## Appendix: Minimum phosphine feed that protects a phosphide

### Model

A vessel of volume $V$ at temperature $T$ holds a stoichiometric phosphide MP, which can decompose into pure liquid metal M and gaseous phosphorus. Both condensed phases have fixed chemical potentials and are assigned no volume. The metal is involatile, phosphorus does not condense, and the solid is not used up. The gas is ideal and equilibrated. Hydrogen is in excess, meaning that a reservoir fixes its pressure $p_{\mathrm{H_2}}$. The feed of $N_0$ phosphine molecules is expressed as $p_{\rm feed}=N_0k_BT/V$.

Phosphorus has three carriers, PH₃, P₂ and P₄, labelled by their phosphorus content $a=1,2,4$. Their pressures obey mass action,

$$p_4=p_2^2/K_4,\qquad p_1=K_h\,p_2^{1/2}p_{\mathrm{H_2}}^{3/2},$$

where $K_4$ is a pressure and $K_h$ an inverse pressure. The threshold $p$ is the dimer pressure at which solid and liquid coexist: $\mu_{\rm MP}=\mu_{\rm M}+\tfrac12\mu_{\mathrm{P_2}}(p)$. With stars marking threshold values and $s=(p_2/p)^{1/2}$, mass action gives $p_a=p_a^*s^a$.

### Solution

If $N\ge0$ atoms of liquid have formed, phosphorus conservation reads

$$p_{\rm feed}+\frac{Nk_BT}{V}=\sum_a a\,p_a^*s^a\equiv f(s).\tag{1}$$

Since $f$ rises monotonically from zero, $s$ increases with $N$.

Equilibrium minimises $\Phi$, the Helmholtz energy minus $\tfrac12\mu_{\mathrm{H_2}}$ for each hydrogen atom in the vessel. A carrier molecule contributes $\mu_a-k_BT$ to the Helmholtz energy, and decomposition contributes $N(\mu_{\rm M}-\mu_{\rm MP})$. When $N$ is eliminated with (1), the decomposition and hydrogen terms subtract $\mu_a^*$ from each $\mu_a$, leaving

$$\frac{\Phi}{V}=\sum_a p_a\left[\ln\frac{p_a}{p_a^*}-1\right]+\text{const}.$$

Hence $d\Phi=V\ln s\,df$, or $d\Phi/dN=k_BT\ln s$. This slope increases with $N$, so the minimum lies at $s=1$ if $p_{\rm feed}<f(1)$, and at $N=0$ otherwise:

$$N=\frac{V}{k_BT}\max\left[0,\;f(1)-p_{\rm feed}\right].\tag{2}$$

The necessary and sufficient condition for no liquid is therefore

$$p_{\rm feed}\ge p_{\min}=2p+\frac{4p^2}{K_4}+K_h\,p^{1/2}p_{\mathrm{H_2}}^{3/2}.\tag{3}$$

### Numbers

Consider a model of GaP nanowires at 1000 K in 0.2 bar H₂. We assume $p$ = 10⁻⁷ bar, including any surface contribution as a fixed shift, $K_4$ = 10⁻⁴ bar and $K_h$ = 0.01 bar⁻¹. The results belong to this model rather than to measured GaP.

| Carrier | Term in (3), Pa | Share, % |
|---|---|---|
| P₂ | 0.0200 | 41.4 |
| P₄ | 4.00 × 10⁻⁵ | 0.0828 |
| PH₃ | 0.0283 | 58.5 |

The minimum feed is 0.0483 Pa, or 2.42 times the dimer term. The phosphine term exceeds the dimer term above $p_{\mathrm{H_2}}=(4p/K_h^2)^{1/3}$ = 0.159 bar. By (2), a feed of $2p$ leaves 2.05 × 10¹² atoms of liquid metal per cm³ of vessel.

The minimum feed $p_{\min}$ is plotted against the hydrogen pressure, together with its P₂ and PH₃ terms, at 1000 K and the assumed $p$, $K_4$ and $K_h$; liquid forms for any feed below the $p_{\min}$ curve. Well below the crossover at 0.159 bar, $p_{\min}$ levels off near the dimer term of 0.0200 Pa, while well above it phosphine carries most of the phosphorus and $p_{\min}$ grows as $p_{\mathrm{H_2}}^{3/2}$. The constant P₄ term of 4.00 × 10⁻⁵ Pa is included in $p_{\min}$ but is not drawn separately.

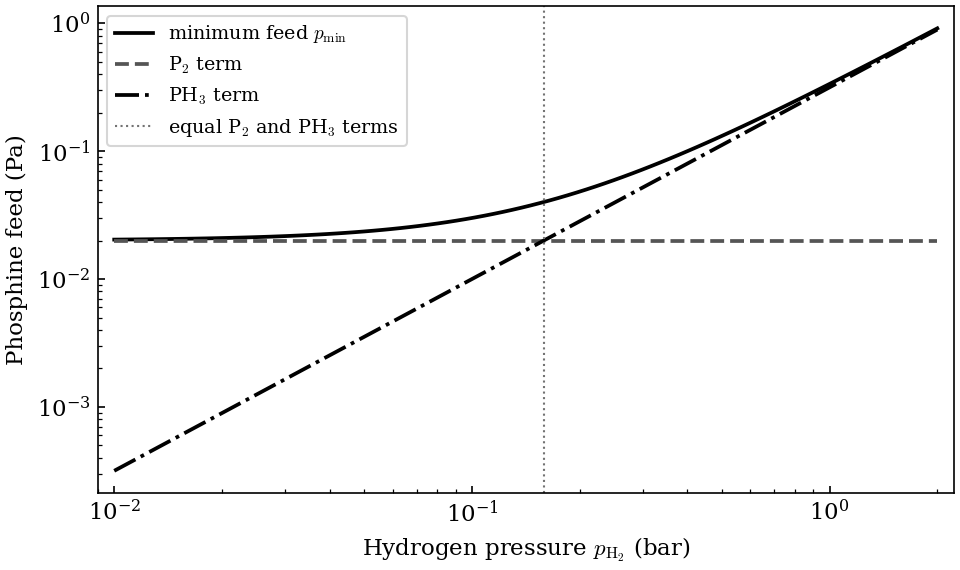

### General statement

For any set of ideal carriers $\mathrm{P}_a\mathrm{H}_b$ with pressures $K_{ab}\,p_2^{a/2}p_{\mathrm{H_2}}^{b/2}$, each pressure again scales as $s^a$. The same derivation gives

$$p_{\min}=\sum_{a,b}a\,K_{ab}\,p^{a/2}p_{\mathrm{H_2}}^{b/2}.$$

The model is the case $K_{20}=1$, $K_{40}=1/K_4$, $K_{13}=K_h$. Each further carrier adds a positive term, so (3) remains necessary.

If the three-carrier gas instead equilibrates at constant total pressure $p_{\rm tot}$, forming P₂ from phosphine adds two molecules and forming P₄ adds three. The inlet phosphine pressure that equilibrates to the threshold is then

$$\frac{p_{\min}}{1-(2p+3p^2/K_4)/p_{\rm tot}},$$

with $p_{\mathrm{H_2}}$ taken after equilibration. For the numbers above, this exceeds (3) by a fraction 1.00 × 10⁻⁶.